Dear colleague,

In first order and in the dipole approximation, the contribution of distant collisions to the cross section for exciting your target with a fast charge follows from the target's cross section for real photons, once the field of the charge is written as a spectrum of equivalent photons. I shall derive this Weizs\"acker--Williams spectrum, obtain from it the logarithmic term of bremsstrahlung, and apply it to K-shell ionisation by your muons.

I use Gaussian units with $\hbar=c=1$, so that $e^2=\alpha$. The electron mass is $m$, and $r_e=\alpha/m$. My premises are these.
\begin{enumerate}
\item The projectile is a point charge $Ze$ moving through vacuum on a straight line, with constant speed $\beta$ and Lorentz factor $\gamma=(1-\beta^2)^{-1/2}$. Its field is a prescribed classical field.
\item The target is at rest, its initial state is isotropic, and it responds in first order of perturbation theory.
\item The field is taken as uniform over the target, and the coupling is $-\mathbf d\cdot\mathbf E(t)$, where $\mathbf d$ is the electric dipole operator.
\item The beam is uniform, and collisions with impact parameter $b>b_{\min}$ are counted. The cutoff $b_{\min}$ is a parameter set by the size of the target; closer collisions are not part of the result.
\end{enumerate}

\medskip\noindent\textbf{The field at the target.}
Let closest approach occur at $t=0$. In the rest frame of the projectile the field is Coulombic, and the target has transverse coordinate $b$ and longitudinal coordinate $-\gamma\beta t$. The Lorentz transformation to the target frame multiplies the transverse electric field by $\gamma$ and leaves the longitudinal one unchanged:
\begin{equation}\label{eq:field}
E_\perp=\frac{Ze\,\gamma b}{(b^2+\gamma^2\beta^2t^2)^{3/2}},\qquad
E_\parallel=-\frac{Ze\,\gamma\beta t}{(b^2+\gamma^2\beta^2t^2)^{3/2}} .
\end{equation}
The magnetic field is $\mathbf B=\boldsymbol\beta\times\mathbf E$.

I define $\tilde{\mathbf E}(\omega)=\int dt\,e^{i\omega t}\mathbf E(t)$ and put $s=\gamma\beta t/b$ and $u=\omega b/(\gamma\beta)$, so that $\omega t=us$. For $u>0$, Basset's integrals for the modified Bessel functions read
\begin{equation}\label{eq:basset}
\int_{-\infty}^{\infty}\frac{e^{ius}\,ds}{(1+s^2)^{1/2}}=2K_0(u),\qquad
\int_{-\infty}^{\infty}\frac{e^{ius}\,ds}{(1+s^2)^{3/2}}=2uK_1(u).
\end{equation}
The second gives $\tilde E_\perp$ directly. In $\tilde E_\parallel$ the factor $s(1+s^2)^{-3/2}$ is minus the derivative of $(1+s^2)^{-1/2}$, so an integration by parts turns its transform into $iu$ times the first. Hence
\begin{equation}\label{eq:ft}
\tilde E_\perp=\frac{2Ze}{\beta b}\,uK_1(u),\qquad
\tilde E_\parallel=-\frac{2iZe}{\gamma\beta b}\,uK_0(u).
\end{equation}

\medskip\noindent\textbf{From field to photons.}
By premises 2 and 3, the amplitude for reaching a state $f$ with excitation energy $\omega_f$ is $i\,\mathbf d_f\cdot\tilde{\mathbf E}(\omega_f)$, where $\mathbf d_f=\langle f|\mathbf d|0\rangle$. Isotropy means that $\sum_f d_{f,i}^{*}\,d_{f,j}\,\delta(\omega-\omega_f)=D(\omega)\,\delta_{ij}$. The field components therefore do not interfere, and the transition probability is
\begin{equation}\label{eq:prob}
P=\int_0^\infty d\omega\,D(\omega)\,|\tilde{\mathbf E}(\omega)|^2 .
\end{equation}

The same equation holds for a pulse of real light. By the Poynting and Parseval theorems, with $\tilde{\mathbf E}(-\omega)=\tilde{\mathbf E}^*(\omega)$, such a pulse carries the energy per unit area
\begin{equation}
\frac1{4\pi}\int_{-\infty}^{\infty}dt\,\mathbf E^2=\frac1{4\pi^2}\int_0^\infty d\omega\,|\tilde{\mathbf E}|^2 .
\end{equation}
Its number of photons per unit area and unit frequency is thus $N=|\tilde{\mathbf E}|^2/(4\pi^2\omega)$. The photoabsorption cross section is defined by $P=\int d\omega\,N\sigma_\gamma$, and comparison with \eqref{eq:prob} gives $\sigma_\gamma=4\pi^2\omega D$.

Eliminating $D$, you see that the passing charge acts on the target as a light pulse with the same $|\tilde{\mathbf E}|^2$ would. From \eqref{eq:ft}, this pulse has
\begin{equation}\label{eq:N}
N(\omega,b)=\frac{Z^2\alpha}{\pi^2\beta^2\,\omega\,b^2}\,u^2\left[K_1^2(u)+\frac{K_0^2(u)}{\gamma^2}\right].
\end{equation}
By premise 4 the cross section is the integral of $P$ over the plane outside $b_{\min}$:
\begin{equation}\label{eq:fold}
\sigma=\int_0^\infty d\omega\,n(\omega)\,\sigma_\gamma(\omega),\qquad
n(\omega)=\int_{b_{\min}}^\infty 2\pi b\,db\,N(\omega,b).
\end{equation}

\medskip\noindent\textbf{The spectrum.}
With $db/b=du/u$ and $\gamma^{-2}=1-\beta^2$, equation \eqref{eq:N} gives
\begin{equation}\label{eq:Fint}
n(\omega)=\frac{2Z^2\alpha}{\pi\beta^2\omega}\,F(x),\qquad
F(x)=\int_x^\infty du\,\left[u(K_1^2+K_0^2)-\beta^2uK_0^2\right],
\end{equation}
where $x=\omega b_{\min}/(\gamma\beta)$. The recurrence relations $K_0'=-K_1$ and $(uK_1)'=-uK_0$ show that both terms are derivatives:
\begin{equation}
\frac{d}{du}\left[uK_0K_1\right]=-u(K_1^2+K_0^2),\qquad
\frac{d}{du}\left[\frac{u^2}{2}(K_1^2-K_0^2)\right]=-uK_0^2 .
\end{equation}
Both square brackets vanish at infinity, so the equivalent photon spectrum is
\begin{equation}\label{eq:ww}
\boxed{\,n(\omega)=\frac{2Z^2\alpha}{\pi\beta^2\omega}\left\{xK_0(x)K_1(x)-\frac{\beta^2x^2}{2}\left[K_1^2(x)-K_0^2(x)\right]\right\}\,}
\end{equation}

For $x\gg1$, inserting $K_{0,1}\simeq\sqrt{\pi/2u}\,e^{-u}$ in \eqref{eq:Fint} gives $F\simeq(\pi/4)(2-\beta^2)e^{-2x}$. The spectrum is therefore cut off exponentially above $\omega\sim\gamma\beta/b_{\min}$.

For $x\to0$ we have $xK_1\to1$, $xK_0\to0$ and $K_0\simeq\ln(2e^{-\gamma_E}/x)$, with $\gamma_E$ Euler's constant. Then
\begin{equation}\label{eq:log}
F(x)\simeq\ln\frac{2e^{-\gamma_E}}{x}-\frac{\beta^2}{2}.
\end{equation}
If in addition $\beta\to1$, the last term can be absorbed in the logarithm:
\begin{equation}\label{eq:ur}
n(\omega)\simeq\frac{2Z^2\alpha}{\pi\omega}\ln\frac{C}{x},\qquad C=2e^{-\gamma_E-1/2}=0.681.
\end{equation}
The logarithm comes from the $1/b^2$ law that \eqref{eq:N} follows between $b_{\min}$ and the range $\gamma\beta/\omega$. Rescaling $b_{\min}$ shifts \eqref{eq:log} by a constant and leaves the coefficient of $\ln\gamma$ unchanged.

The function $F(x)$, which is $\omega\,n(\omega)$ in units of $2Z^2\alpha/(\pi\beta^2)$, is plotted here for $\beta\to1$ together with its two limiting forms. You see that the logarithm of \eqref{eq:ur} follows it closely for $x\ll1$ but turns negative beyond $x=C=0.681$, whereas the full spectrum \eqref{eq:ww} stays positive and goes over into the exponential tail.

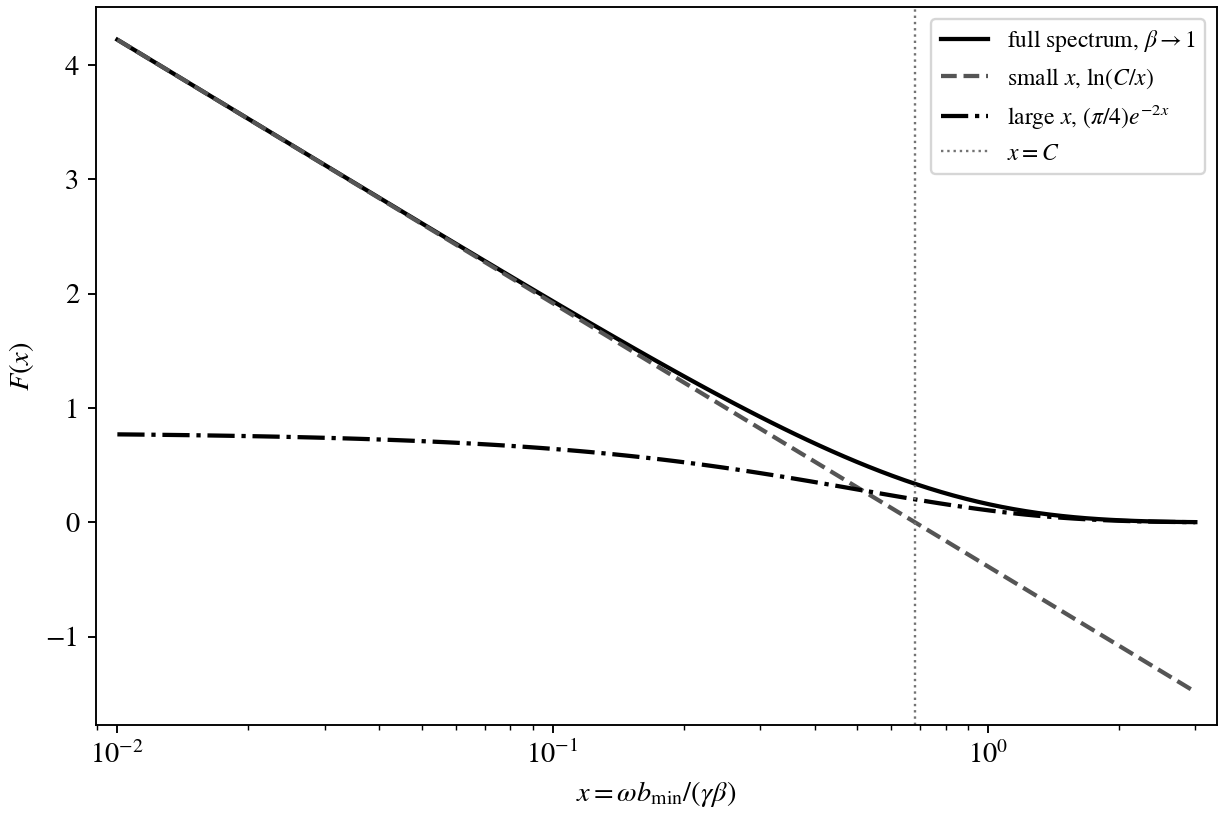

\medskip\noindent\textbf{Bremsstrahlung.}
Take an electron of energy $\varepsilon=\gamma m$, with $\gamma\gg1$, passing a bare, infinitely heavy nucleus of charge $Ze$. In the initial rest frame of the electron, the nucleus is the projectile. Since $K_0<K_1$, the longitudinal term in \eqref{eq:N} is less than $\gamma^{-2}$ times the transverse one. Moreover $\mathbf B$ is perpendicular to $\mathbf E$ and tends to $|E_\perp|$ in magnitude, so the pulse has the field pattern of a plane wave.

For this application I replace premises 2 and 3 by the premise that the equivalent photons scatter independently, as real photons, with the Klein--Nishina cross section. A field varying over a distance $b$ carries transverse momenta of order $1/b$. I restrict these to order $m$ or less by choosing $b_{\min}=\eta/m$, where $\eta$ is an undetermined constant of order one.

A photon of frequency $\omega$ scattered through the angle $\theta$ leaves with the frequency $\omega'$ given by Compton's relation, $1/\omega'-1/\omega=(1-\cos\theta)/m$. The incident photons travel against the laboratory velocity of the electron, so the Doppler formula gives the scattered photon the laboratory energy $k=\gamma\omega'(1-\beta\cos\theta)$. For $\beta\to1$ the radiated fraction is
\begin{equation}
y=\frac{k}{\varepsilon}=\frac{\omega'}{m}(1-\cos\theta)=1-\frac{\omega'}{\omega}.
\end{equation}
Solving for the angle, we find
\begin{equation}
1-\cos\theta=2w,\qquad w=\frac{\omega_0}{\omega},\qquad \omega_0=\frac{my}{2(1-y)} .
\end{equation}
A given $y$ thus requires $\omega\ge\omega_0$, that is, $0<w\le1$. The Klein--Nishina cross section for an unpolarised electron, summed over final polarisations and averaged over the initial photon polarisation, is
\begin{equation}
\frac{d\sigma_{\rm KN}}{d\Omega}=\frac{r_e^2}{2}\left(\frac{\omega'}{\omega}\right)^2\left[\frac{\omega'}{\omega}+\frac{\omega}{\omega'}-\sin^2\theta\right].
\end{equation}
At fixed $\omega$ we have $d\Omega=2\pi(m/\omega)\,dy/(1-y)^2$ and $\sin^2\theta=4w(1-w)$, whence
\begin{equation}
\frac{d\sigma_{\rm KN}}{dy}=\frac{\pi r_e^2m}{\omega}\,Q,\qquad Q=1-y+\frac1{1-y}-4w(1-w).
\end{equation}
Inserting this for $\sigma_\gamma$ in \eqref{eq:fold}, with $|d\omega|/\omega^2=dw/\omega_0$, gives
\begin{equation}
\frac{d\sigma_{\rm br}}{dy}=4Z^2\alpha r_e^2\,\frac{1-y}{y}\int_0^1dw\,Q\,F\!\left(\frac{x_0}{w}\right),\qquad
x_0=\frac{\eta y}{2\gamma(1-y)} .
\end{equation}

Now let $\gamma\to\infty$ at fixed $y$. Then $F\simeq\ln(1/x_0)+\ln(Cw)$, apart from an interval $w\lesssim x_0$ that shrinks to zero. The term $\ln(Cw)$ has a finite integral independent of $\gamma$. The term $\ln(1/x_0)$ is multiplied by
\begin{equation}
(1-y)\int_0^1Q\,dw=(1-y)^2+1-\frac23(1-y)=\frac43-\frac43y+y^2 .
\end{equation}
With $\varepsilon'=\varepsilon-k$ we have $1/x_0=2\varepsilon\varepsilon'/(\eta mk)$, and so
\begin{equation}
\frac{d\sigma_{\rm br}}{dy}=\frac{4Z^2\alpha r_e^2}{y}\left(\frac43-\frac43y+y^2\right)\left[\ln\frac{2\varepsilon\varepsilon'}{mk}+O(1)\right].
\end{equation}
This is the Bethe--Heitler logarithmic term for an unscreened nucleus. The $O(1)$ term contains $\ln\eta$ and is not fixed by my premises.

\medskip\noindent\textbf{Your muons.}
I return to premises 1 to 4, with $Z^2=1$. A muon of total energy 10 GeV and rest energy 105.66 MeV has $\gamma=94.6$. I model the K shell as two independent, nonrelativistic $1s$ electrons of an isolated atom, in the Coulomb field of a charge $Z_Ke$. This charge is assumed unscreened: $Z_K=26$ stands for iron and $Z_K=14$ for silicon. The shell radius is $a=1/(Z_K\alpha m)$, the binding energy is $I=Z_K^2\alpha^2m/2$, and the cutoff is assumed to be $b_{\min}=a$.

Write $\omega=I(1+\kappa^2)$, where $\kappa/a$ is the momentum of the ejected electron. Stobbe's dipole formula for hydrogenic photoionisation, doubled for the two electrons, is
\begin{equation}
\sigma_\gamma=\frac{2^{10}\pi^2}{3}\,\frac{\alpha a^2\,g(\kappa)}{(1+\kappa^2)^4},\qquad
g(\kappa)=\frac{\exp[-(4/\kappa)\arctan\kappa]}{1-e^{-2\pi/\kappa}} .
\end{equation}
With $d\omega/\omega=2\kappa\,d\kappa/(1+\kappa^2)$, equations \eqref{eq:fold} and \eqref{eq:ww} give
\begin{equation}\label{eq:K}
\sigma_K=\frac{16\pi\alpha^2a^2}{\beta^2}\int_0^\infty d\kappa\,W(\kappa)\,F\big(x_K(1+\kappa^2)\big),\qquad
W=\frac{2^8}{3}\,\frac{\kappa\,g(\kappa)}{(1+\kappa^2)^5},
\end{equation}
where $x_K=Ia/(\gamma\beta)=Z_K\alpha/(2\gamma\beta)$. The weight $W$ falls as $\kappa^{-8}$ at large $\kappa$, so for $x_K\ll1$ we may insert \eqref{eq:log} under the integral:
\begin{equation}\label{eq:Klog}
\sigma_K\simeq\sigma_0\left[\ln\frac{2e^{-\gamma_E}}{\rho\,x_K}-\frac{\beta^2}{2}\right],\qquad
\sigma_0=\frac{16\pi\alpha^2a^2M}{\beta^2}.
\end{equation}
Here $M=\int_0^\infty W\,d\kappa$ and $\ln\rho=M^{-1}\int_0^\infty W\ln(1+\kappa^2)\,d\kappa$ are independent of $Z_K$. Quadrature gives $M=0.283$ and $\rho=1.42$. The results for the model atoms are:

\begin{center}
\begin{tabular}{lcc}
 & iron model & silicon model\\
\hline
binding energy $I$ (keV) & 9.20 & 2.67\\
cutoff $b_{\min}=a$ (pm) & 2.04 & 3.78\\
range $\gamma\beta/I$ (nm) & 2.03 & 7.00\\
$1/x_K$ & 998 & 1853\\
$\sigma_0$ (barn) & 31.4 & 108\\
$\sigma_K$ from \eqref{eq:K} (barn) & 194 & 736\\
$\sigma_K$ from \eqref{eq:Klog} (barn) & 194 & 736\\
\hline
\end{tabular}
\end{center}

Collisions outside the shell radius thus give your muon a K-shell ionisation cross section of 194 barn in the iron model. If you double the assumed cutoff, \eqref{eq:Klog} lowers this by $\sigma_0\ln2=21.8$ barn, or 11 percent, while the coefficient of $\ln(\gamma\beta)$ stays at 31.4 barn.